# Margin comments: how much of the energy loss fast secondaries carry

**What the fraction counts.** An electron of energy $E$ crosses a medium of mean excitation energy $J$. Its motion is treated as nonrelativistic throughout. After a binary collision the slower outgoing electron is called the secondary, so its energy $w$ is at most $E/2$. For $J\ll W\ll E$, collisions with $w>W$ carry the fraction

$$F\simeq\frac{\ln\!\left(e_N E/8W\right)}{2\ln\!\left(\sqrt{e_N/2}\;E/J\right)}$$

of the total collision stopping. Here $e_N$ is the base of natural logarithms, and $\sqrt{e_N/2}$ equals 1.166. The numerator counts the energy given to secondaries at birth. What they lose later is not added again.

**The smallest medium: one level.** Give each electron of the medium a single excitation energy $J$ with oscillator strength 1. Let $\hbar q$ be the momentum transfer and $Q=\hbar^2q^2/2m$ the recoil energy. The model has two rules:

- For $Q<J$ the collision is distant, and the loss is $w=J$.
- For $Q>J$ the collision is close. The struck electron acts as free and at rest, and the loss is $w=Q$.

The first Born approximation gives, per electron of the medium and before exchange,

$$\frac{d^2\sigma}{dw\,dQ}=\frac{K}{wQ}\,\frac{df}{dw},\qquad K=\frac{\pi}{E}\left(\frac{e^2}{4\pi\varepsilon_0}\right)^2 ,$$

where $e$ is the elementary charge. The rules set $df/dw=\delta(w-J)$ or $\delta(w-Q)$. Either one integrates to 1, as the Bethe sum rule requires. With $n$ electrons per volume, every part of the stopping $n\int w\,d\sigma$ is $nK$ times a pure number. The factor $nK$ cancels in $F$.

**The distant part needs a lower limit.** The smallest momentum transfer belongs to forward scattering, so $Q_-=(\sqrt E-\sqrt{E-J})^2$. Write $j=J/E$ and $s=\sqrt{1-j}$. Then

$$D(j)=\int_{Q_-}^{J}\frac{dQ}{Q}=\ln\frac{j}{(1-s)^2}=\ln\frac{1+s}{1-s},$$

because $j=(1-s)(1+s)$. For small $j$ this tends to $\ln(4/j)$. A distant collision transfers the energy $J$, so it produces no secondary above $W$ when $W\ge J$.

**The close part needs exchange.** For close collisions, replace $K/w^2$ by the nonrelativistic Møller cross section for unpolarised electrons. With $u=w/E$,

$$\frac{d\sigma}{dw}=\frac{K}{E^2}\left[\frac1{u^2}+\frac1{(1-u)^2}-\frac1{u(1-u)}\right].$$

The bracket is unchanged under $u\to1-u$, which swaps the two outgoing electrons. Stopping the integral at $u=1/2$ therefore counts each collision once. With $x=W/E$, the part above $W$ is

$$H(x)=\int_x^{1/2}\!\left[\frac1u+\frac{u}{(1-u)^2}-\frac1{1-u}\right]du
=2-\frac1{1-x}-\ln\!\left[8x(1-x)^2\right].$$

It vanishes at $x=1/2$, as it must.

**Where $e_N/8$ comes from.** As $x\to0$, the three terms contribute as follows.

| Term in the bracket | Contribution to $H$ |
|---|---|
| $1/u^2$ | $-\ln x-\ln2$ |
| $1/(1-u)^2$ | $1-\ln2$ |
| $-1/[u(1-u)]$ | $-\ln2$ |

The sum is $1-\ln(8x)=\ln(e_NE/8W)$. One factor of 2 comes from the upper limit. The other two, and the factor $e_N$, come from exchange.

**The exact fraction of the model.** All close collisions together give $H(j)$, since they start at $w=J$. Hence, for $J\le W\le E/2$,

$$F=\frac{H(W/E)}{D(J/E)+H(J/E)} .$$

No expansion has been made within the model.

**Where the 2 in the denominator comes from.** For small $j$ the total is

$$D+H\to\ln\frac4j+\ln\frac{e_N}{8j}=\ln\frac{e_N}{2j^2}=2\ln\!\left(\sqrt{\frac{e_N}{2}}\,\frac EJ\right).$$

Distant and close collisions each supply one logarithm of $E/J$. Their difference $D-H$ tends to the constant $\ln(32/e_N)$, which is positive. The share of all close collisions therefore tends to one half as $E/J\to\infty$, and it approaches that value from below.

**Numbers for a model resist.** Take a polymer-like resist with an assumed $J$ of 70 eV, a beam energy of 50 keV and a threshold $W$ of 1 keV. The loss divides into three parts:

| Collisions | Pure number | Share of stopping (%) |
|---|---|---|
| distant, $w=J$ | 7.96 | 59.2 |
| close, $J<w<W$ | 2.64 | 19.6 |
| close, $w>W$ | 2.85 | 21.2 |

The last row is the exact $F$ of the model. The general formula gives 21.1 %. These percentages belong to the nonrelativistic model and its assumed $J$.

**What separates the two answers.** Expanding the exact expressions one order further gives

$$H(x)=\ln\frac{e_N}{8x}+x+O(x^2),\qquad D+H=\ln\frac{e_N}{2j^2}+\frac j2+O(j^2).$$

To first order, the relative excess of the exact fraction over the general formula is

$$\frac{F_{\rm exact}}{F_{\rm general}}-1\simeq\frac{x}{\ln(e_N/8x)}-\frac{j/2}{\ln(e_N/2j^2)} .$$

For the threshold of 1 keV this estimate is 0.701 %, and the direct comparison gives 0.701 %. Other thresholds at the same $E$ and $J$ show the trend:

| $W$ (keV) | Exact $F$ (%) | General formula (%) | Relative excess (%) |
|---|---|---|---|
| 0.25 | 31.4 | 31.4 | 0.113 |
| 1 | 21.2 | 21.1 | 0.701 |
| 5 | 9.83 | 9.09 | 8.14 |

**Why the threshold matters slowly.** In the general formula $W$ appears inside a logarithm. Doubling $W$ lowers $F$ by $\ln2/[2\ln(\sqrt{e_N/2}\,E/J)]$, which is 5.15 percentage points here, whatever the starting threshold within $J\ll W\ll E$.

The equal drop for each doubling of $W$ makes the general formula a straight line on a logarithmic axis, plotted here with the exact fraction of the model for $E$ = 50 keV and $J$ = 70 eV. The two curves nearly coincide at low thresholds and separate as $W$ approaches $E/2$. There the exact fraction vanishes, whereas the general formula has already crossed zero at $W=e_NE/8$, or 17.0 keV.

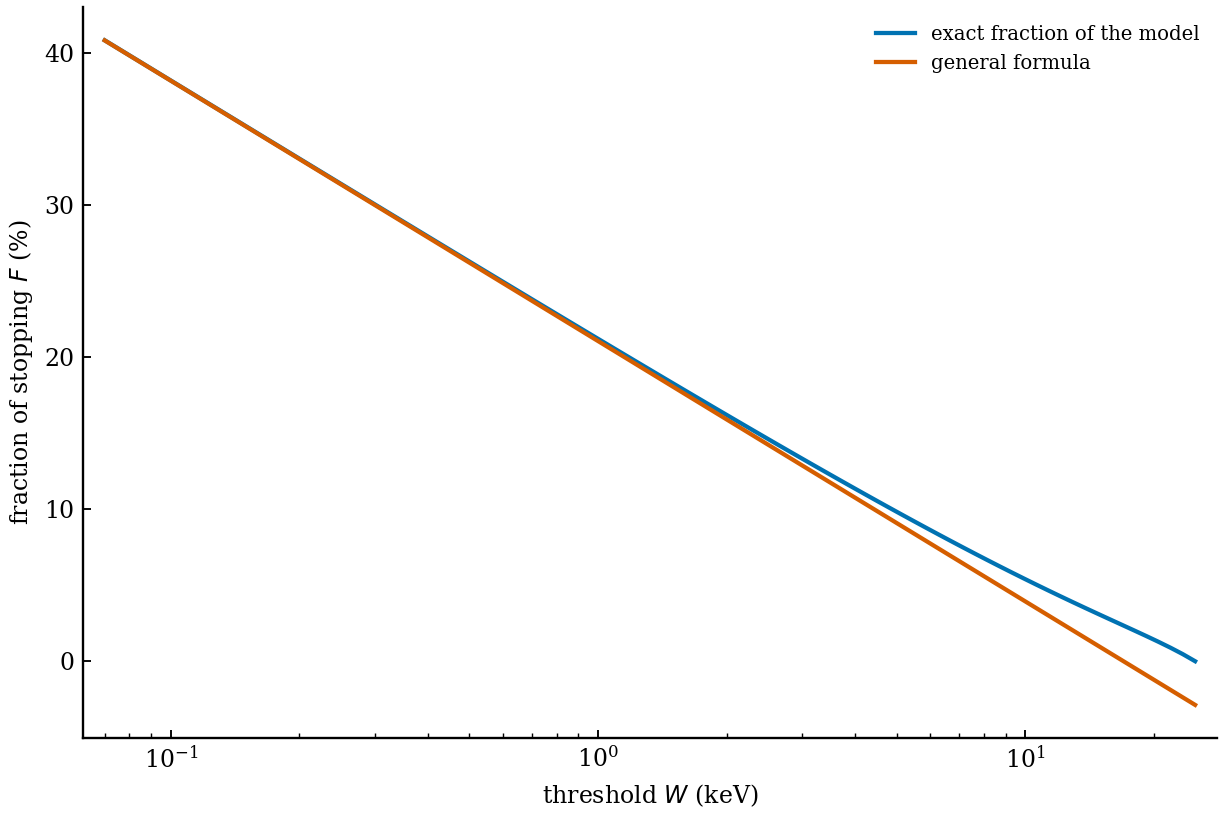

**From one level to many.** Let the medium have levels $J_i$ with strengths $f_i$ that sum to 1, and let $J_i\le W$ and $J_i\ll E$ for each. Apply the two rules to every level separately. The numerator stays $H(W/E)$, because $\sum_i f_i=1$. The total becomes

$$\sum_i f_i\ln\frac{e_NE^2}{2J_i^2}=2\ln\!\left(\sqrt{\frac{e_N}{2}}\,\frac EJ\right),\qquad \ln J=\sum_i f_i\ln J_i .$$

The levels enter the total through this logarithmic mean. With $W\ll E$ the numerator becomes $\ln(e_NE/8W)$, and the general formula follows.